# Point of zero charge of a silica abrasive: a sign error in $\mathrm{p}K_1$ and its repair

The point of zero charge (PZC) of an abrasive is the pH at which its surface carries no net charge. In the two-pK model it follows from the two dissociation constants of the surface hydroxyl groups. **The derivation in Section 2 is wrong.** It reverses the sign convention of the first constant and, for the slurry treated here, gives the particles a charge of the wrong sign. Sections 3 and 4 expose the fault, Section 5 gives the correct derivation, and Section 6 gives the size of the error.

## 1. Model and conventions

### Surface sites

The surface is taken as planar and uniform, with $N_s$ identical sites per unit area. Each site is positive ($\mathrm{MOH_2^+}$), neutral ($\mathrm{MOH}$) or negative ($\mathrm{MO^-}$), where M stands for Si in the case of silica. The fractions of sites in these states are $\theta_+$, $\theta_0$ and $\theta_-$, and they sum to 1. The sites interact through the mean surface potential $\psi_0$ and in no other way.

Both equilibria are written as **dissociations**, with the proton on the right:

$$\mathrm{MOH_2^+ \rightleftharpoons MOH + H^+},\qquad \mathrm{MOH \rightleftharpoons MO^- + H^+}.$$

The law of mass action, with products over reactants, defines the constants:

$$K_1=\frac{\theta_0\,a_s}{\theta_+},\qquad K_2=\frac{\theta_-\,a_s}{\theta_0},\qquad \mathrm{p}K_i=-\log_{10}K_i. \tag{1}$$

Here $a_s$ is the proton activity at the surface. It is related to the bulk activity $a=10^{-\mathrm{pH}}$ by the Boltzmann factor,

$$a_s=a\,\exp\!\left(-\frac{e\psi_0}{k_BT}\right), \tag{2}$$

where $e$ is the positive elementary charge, $k_B$ is the Boltzmann constant and $T$ is the temperature. Potentials are measured from the bulk liquid, and activities refer to a standard concentration of 1 mol/L. The particle carries no charge other than that of its sites, so the surface charge density is

$$\sigma_0=eN_s(\theta_+-\theta_-). \tag{3}$$

### The double layer

The liquid is a potassium nitrate solution, treated as an ideal solution of monovalent point ions in a medium of relative permittivity $\varepsilon_r$. The pH is set by exchanging part of the salt for nitric acid or potassium hydroxide, so that the total cation concentration and the total anion concentration both stay at $c$. The corresponding number density is $n=N_Ac$, with $N_A$ the Avogadro constant.

There is no specific adsorption: potassium and nitrate ions do not bind to the sites. They form a diffuse layer, separated from the surface by a charge-free Stern layer of capacitance $C_S$ per unit area. The potential $\psi_d$ at the start of the diffuse layer obeys the Grahame equation of planar Poisson–Boltzmann theory, and the drop across the Stern layer adds to it:

$$\psi_0=\frac{\sigma_0}{C_S}+\psi_d,\qquad \psi_d=\frac{2k_BT}{e}\,\operatorname{arsinh}\frac{\sigma_0}{\sigma_*},\qquad \sigma_*=\sqrt{8\varepsilon_r\varepsilon_0k_BTn}, \tag{4}$$

where $\varepsilon_0$ is the vacuum permittivity. By (4), $\psi_0$ rises with $\sigma_0$ and vanishes when $\sigma_0$ vanishes.

### The model slurry

The colloidal silica is represented by assumed round parameters. Every numerical result below belongs to this model and is not a measured property of silica.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 298 K | given |
| Electrolyte concentration $c$ | 0.02 mol/L | given |
| Operating pH | 3.5 | given |
| $\mathrm{p}K_1$ | −2 | assumed |
| $\mathrm{p}K_2$ | 7 | assumed |
| Site density $N_s$ | 5 nm⁻² | assumed |
| Stern capacitance $C_S$ | 1 F/m² | assumed |
| Relative permittivity $\varepsilon_r$ | 78 | assumed |

A negative $\mathrm{p}K_1$ means that $K_1$ exceeds 1; here $K_1$ is 100. The charge scale $\sigma_*$ is 16.5 mC/m², and the Debye length $\lambda_D=\sqrt{\varepsilon_r\varepsilon_0k_BT/(2ne^2)}$ is 2.14 nm.

## 2. The wrong attempt

**This section contains a deliberate error, and its result must not be used.** Its equations are labelled with a W.

The attempt starts from the neutral site, which can either gain a proton or lose one. It assigns the first constant to the gain and writes the ratio of positive to neutral sites as the constant times the proton activity:

$$\frac{\theta_+}{\theta_0}=K_1a_s. \tag{W1}$$

It assigns the second constant to the loss:

$$\frac{\theta_-}{\theta_0}=\frac{K_2}{a_s}. \tag{W2}$$

At zero charge, (3) requires $\theta_+=\theta_-$. Equation (4) then gives $\psi_0=0$, and (2) gives $a_s=a$. Equating the two ratios leads to

$$K_1a=\frac{K_2}{a},\qquad a^2=\frac{K_2}{K_1}. \tag{W3}$$

Taking the negative decimal logarithm gives the attempt's PZC:

$$\mathrm{pH_w}=\frac{\mathrm{p}K_2-\mathrm{p}K_1}{2}\qquad\text{(wrong)}. \tag{W4}$$

For the model slurry this is pH 4.5. The operating pH of 3.5 lies on the acid side of that value, so the attempt concludes, wrongly, that the abrasive is positively charged and is drawn toward a negatively charged wafer film.

## 3. The symptom

### The answer moves the wrong way

Multiplying the two definitions in (1) eliminates the neutral sites:

$$\frac{\theta_-}{\theta_+}=\frac{K_1K_2}{a_s^2}. \tag{5}$$

Suppose that $\mathrm{MOH_2^+}$ is made a stronger acid, so that $K_1$ rises and $\mathrm{p}K_1$ falls. At a fixed $a_s$, equation (5) shifts the balance toward negative sites. Restoring the balance takes a higher proton activity, so the PZC must fall.

Equation (W4) does the opposite, since its derivative with respect to $\mathrm{p}K_1$ is $-1/2$. Lowering $\mathrm{p}K_1$ by one unit moves the attempt's PZC from 4.5 up to 5.0. The formula claims that a surface which holds its protons less firmly needs less acid to stay neutral. This reversed trend gives the error away without any measurement.

### Two checks confirm it

**Shift both constants.** Equation (1) is still satisfied by the same site fractions if $K_1$, $K_2$ and $a_s$ are all multiplied by one factor. Raising both pK values by one unit must therefore raise the PZC by one unit. Equation (W4) depends on their difference and does not move at all. The same defect shows in the units: if the constants and the proton activity are expressed as concentrations, (W3) equates a squared concentration to a pure number.

**Substitute back.** At a true PZC the surface potential is zero and (5) must return 1. Inserting $a_s^2=K_2/K_1$ from (W3) gives instead

$$\frac{\theta_-}{\theta_+}=K_1^2.$$

In the model slurry this ratio is 10000. A surface with that many negative sites for each positive one is not neutral, so the attempt contradicts its own starting condition.

### Two checks miss it

Equation (W4) contains neither the site density nor a capacitance. The correct result shares this property, so varying $N_s$ or $C_S$ and finding a fixed PZC does not reveal the error. A trial with $\mathrm{p}K_1=0$ does not reveal it either, because $K_1^2$ is then 1 and the substitution succeeds.

## 4. The faulty line

The faulty line is **(W1)**. Solving the first definition in (1) for the ratio of positive to neutral sites gives

$$\frac{\theta_+}{\theta_0}=\frac{a_s}{K_1}, \tag{6}$$

with $K_1$ in the denominator. With the abbreviation $\mathrm{pH}_s=-\log_{10}a_s$, the two versions read

$$\text{wrong:}\quad\log_{10}\frac{\theta_+}{\theta_0}=-\mathrm{p}K_1-\mathrm{pH}_s,$$

$$\text{correct:}\quad\log_{10}\frac{\theta_+}{\theta_0}=+\mathrm{p}K_1-\mathrm{pH}_s.$$

The attempt turned the first reaction around, from dissociation to protonation, but kept its constant. Reversing a reaction inverts its equilibrium constant and changes the sign of the logarithm. The slip is thus the replacement $K_1\to1/K_1$, or $\mathrm{p}K_1\to-\mathrm{p}K_1$. Line (W2) agrees with (1), and the steps to (W3) and (W4) are valid algebra on a false input.

The four ways of writing the reactions translate as follows.

| Reaction as written | Constant | Its decimal logarithm | Model value of the logarithm |
|---|---|---|---|
| $\mathrm{MOH_2^+\to MOH+H^+}$ | $K_1$ | $-\mathrm{p}K_1$ | 2.0 |
| $\mathrm{MOH+H^+\to MOH_2^+}$ | $1/K_1$ | $+\mathrm{p}K_1$ | -2.0 |
| $\mathrm{MOH\to MO^-+H^+}$ | $K_2$ | $-\mathrm{p}K_2$ | -7.0 |
| $\mathrm{MO^-+H^+\to MOH}$ | $1/K_2$ | $+\mathrm{p}K_2$ | 7.0 |

A value quoted as the logarithm of a protonation constant is already the pK of the matching dissociation. A value quoted as the logarithm of a dissociation constant needs one change of sign.

## 5. The mended derivation

### Step 1: charge as a function of surface activity

Equation (1) gives $\theta_+=\theta_0a_s/K_1$ and $\theta_-=\theta_0K_2/a_s$. The three fractions sum to 1, so $\theta_0=1/(1+a_s/K_1+K_2/a_s)$. Inserting these into (3) gives

$$\sigma_0=eN_s\,\frac{a_s/K_1-K_2/a_s}{1+a_s/K_1+K_2/a_s}. \tag{7}$$

### Step 2: the zero

The denominator of (7) is positive, so the charge vanishes when the numerator does, at $a_s^2=K_1K_2$. With $\sigma_0=0$, equation (4) gives $\psi_0=0$, and (2) gives $a_s=a$. The bulk activity at zero charge is therefore $a=\sqrt{K_1K_2}$, and the PZC is

$$\boxed{\mathrm{pH}_0=\frac{\mathrm{p}K_1+\mathrm{p}K_2}{2}} \tag{8}$$

For the model slurry this is pH 2.5. The site density drops out because it multiplies the whole of (7). The capacitance and the salt concentration drop out because an uncharged double layer has no potential drop. By (4), the diffuse-layer potential $\psi_d$ vanishes at the same pH.

Equation (8) passes the checks of Section 3. Its derivative with respect to $\mathrm{p}K_1$ is $+1/2$, it rises by one unit when both pK values do, and it makes the ratio (5) equal to 1.

### Step 3: the sign of the charge on either side

Step 2 shows that a neutral surface must be at $\mathrm{pH}_0$. To prove the converse and find the sign elsewhere, define

$$x=(\mathrm{pH}_0-\mathrm{pH})\ln10,\qquad y=\frac{e\psi_0}{k_BT},\qquad u=x-y,\qquad \delta=2\sqrt{\frac{K_2}{K_1}}.$$

Equation (2) becomes $a_s=\sqrt{K_1K_2}\,\exp u$. Hence $a_s/K_1=(\delta/2)\exp u$ and $K_2/a_s=(\delta/2)\exp(-u)$, and (7) turns into

$$\sigma_0=eN_sf(u),\qquad f(u)=\frac{\delta\sinh u}{1+\delta\cosh u}. \tag{9}$$

The function $f$ is zero at $u=0$ and is strictly increasing, because

$$f'(u)=\frac{\delta(\cosh u+\delta)}{(1+\delta\cosh u)^2}>0.$$

Inserting (9) into (4) and using $x=u+y$ leaves one equation for $u$:

$$x=u+Af(u)+2\operatorname{arsinh}\bigl[Bf(u)\bigr],\qquad A=\frac{e^2N_s}{C_Sk_BT},\qquad B=\frac{eN_s}{\sigma_*}. \tag{10}$$

For positive $A$ and $B$, each term on the right increases with $u$ and vanishes at $u=0$, and their sum runs over all real values. Each pH therefore has one solution, and $u$, $\sigma_0$, $\psi_d$ and $\psi_0$ all have the sign of $x$. The surface is positive below $\mathrm{pH}_0$, neutral at it and negative above it, whatever the values of $N_s$, $C_S$ and $c$.

The argument needs less than the particular form (4). It holds for any double layer in which $\psi_0$ is a continuous, increasing function of $\sigma_0$ that passes through the origin. The other premises of (8) are equilibrium, one kind of site with fixed constants $K_1$ and $K_2$, no further charge in the particle and no specific adsorption.

### Step 4: where site density and capacitance enter

To first order in $u$, equation (9) gives $\sigma_0=eN_s\,\delta\,u/(1+\delta)$. To the same order, (4) gives $\psi_0=\sigma_0/C$, where $C$ is the series capacitance of the Stern and diffuse layers:

$$\frac1C=\frac1{C_S}+\frac{\lambda_D}{\varepsilon_r\varepsilon_0}.$$

Together these give $y=\beta u$, and $x=u+y$ then gives $y=\beta x/(1+\beta)$. The slope of the surface potential at the PZC is

$$\left.\frac{d\psi_0}{d\,\mathrm{pH}}\right|_{\mathrm{pH}_0}=-\ln10\,\frac{k_BT}{e}\,\frac{\beta}{1+\beta},\qquad \beta=\frac{e^2N_s}{Ck_BT}\,\frac{\delta}{1+\delta}. \tag{11}$$

At a given temperature, the site density, the series capacitance and the difference of the two pK values (through $\delta$) thus set how steeply the potential passes through zero, while the mean of the two pK values sets where it does so.

## 6. The size of the error

### Position of the PZC

Subtracting (8) from (W4) gives

$$\mathrm{pH_w}-\mathrm{pH}_0=-\mathrm{p}K_1. \tag{12}$$

The error is independent of $\mathrm{p}K_2$, the site density, the capacitance and the salt concentration. For the model silica the attempt gives 4.5 in place of 2.5, which is too high by 2.0 pH units. The proton activity at the claimed PZC is too low by a factor of 100.

Since the slip replaces $K_1$ by $1/K_1$, the wrong model also obeys (9) to (11), with $\mathrm{pH_w}$ in place of $\mathrm{pH}_0$ and with $\delta_\mathrm{w}=2\sqrt{K_1K_2}=K_1\delta$ in place of $\delta$. By Step 3, its charge is positive below $\mathrm{pH_w}$, whereas the correct charge is negative above $\mathrm{pH}_0$. The attempt therefore has the wrong sign of charge throughout the interval between the two values, and the operating pH lies inside that interval.

### Surface potential and charge

For the model slurry, $A$ is 31.2 and $B$ is 48.4. Solving (10) for $u$ and forming $\psi_0=(k_BT/e)(x-u)$ gives the following potentials.

| pH | Correct $\psi_0$ (mV) | Wrong $\psi_0$ (mV) | Verdict on the attempt |
|---|---|---|---|
| 2.0 | 0.29 | 87.60 | right sign, too large |
| 2.5 | 0 | 66.69 | misses the PZC |
| 3.5 | -0.99 | 29.16 | wrong sign |
| 4.5 | -7.68 | 0 | false PZC |
| 5.5 | -30.56 | -29.16 | right sign |
| 7.0 | -87.79 | -87.60 | within 1 mV |

At the operating pH, the correct charge density from (9) is −0.241 mC/m², and the attempt gives 7.27 mC/m². It turns a weakly negative particle into a positive one whose charge is 30 times as large in magnitude.

At pH 7 the two potentials differ by 0.18 mV. The slip alters the weight of the positive sites, and at this pH even the wrong model has a ratio $\theta_+/\theta_-=\exp(2u)$ of just 0.0092. A comparison at this pH with a resolution of 1 mV would not separate the two models.

Between the true PZC at pH 2.5 and the false one at pH 4.5, the correct curve lies just below zero while the wrong one is still positive. Both curves show $\psi_0$ against pH, solved from (10) for the model slurry with $\mathrm{p}K_1$ = −2, $\mathrm{p}K_2$ = 7 and $c$ = 0.02 mol/L. Toward pH 7 they merge, because the positive sites, whose weight the slip alters, become a small minority of the charged sites in both models.

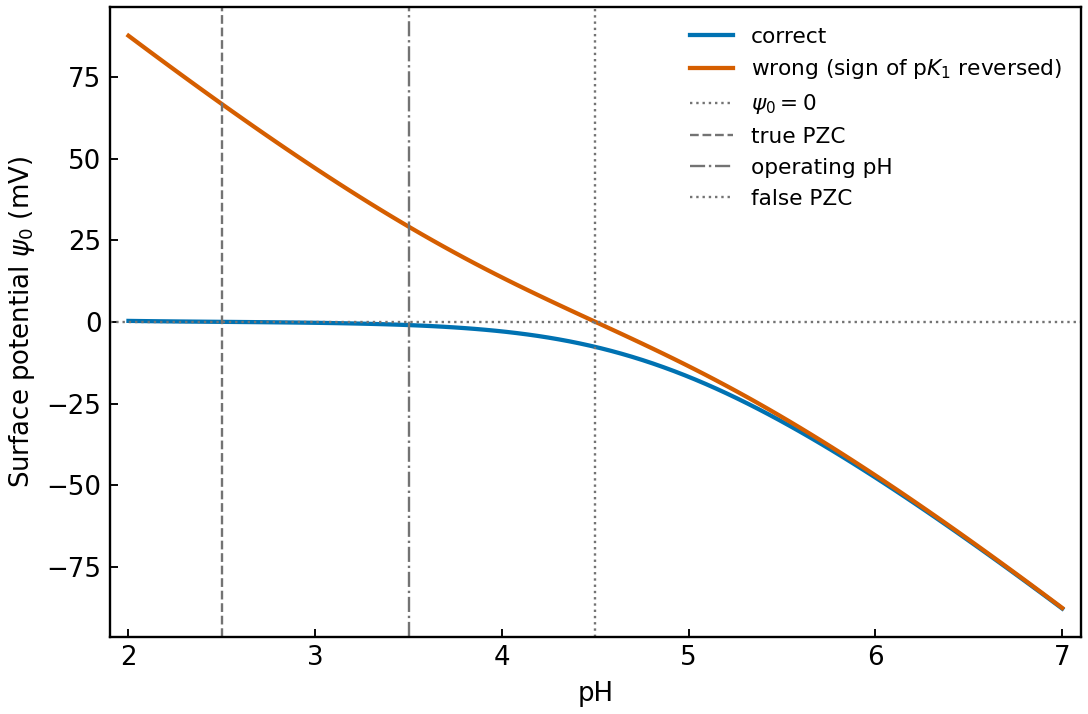

### Sensitivity to pH

The slip also changes the fraction of sites that are charged at the PZC, which is $\theta_++\theta_-=\delta/(1+\delta)$. The correct fraction is 6.32 × 10⁻⁵, and the wrong one is 0.00628. With a series capacitance $C$ of 0.244 F/m², the parameter $\beta$ is 0.00810 in the correct model and 0.805 in the wrong one.

Equation (11) then gives a slope of −0.475 mV per pH unit at the correct PZC, against −26.4 mV per pH unit at the false one. The attempt overstates the response of the surface potential to a small pH drift about the PZC by a factor of 56.

### Force between abrasive and film

Let the abrasive surface face a planar wafer film with an assumed diffuse-layer potential $\psi_f$ of −30 mV, across a gap $h$ between the starts of the two diffuse layers. In the weak-overlap limit of Poisson–Boltzmann theory, $h\gg\lambda_D$, the leading term of the double-layer pressure is

$$P=P_0\exp\!\left(-\frac{h}{\lambda_D}\right),\qquad P_0=64\,nk_BT\,\tanh\frac{e\psi_d}{4k_BT}\,\tanh\frac{e\psi_f}{4k_BT}. \tag{13}$$

Here $\psi_d$ and $\psi_f$ are the values for the isolated surfaces, and positive $P$ means repulsion.

At the operating pH, the attempt's charge density in (4) gives a $\psi_d$ of 21.9 mV and hence a $P_0$ of −189 kPa, an attraction. The correct charge density gives a $\psi_d$ of −0.748 mV and a $P_0$ of 6.56 kPa, a repulsion. For the model slurry, the reversed sign of $\mathrm{p}K_1$ reverses the direction of the long-range double-layer force and overstates its magnitude by a factor of 29.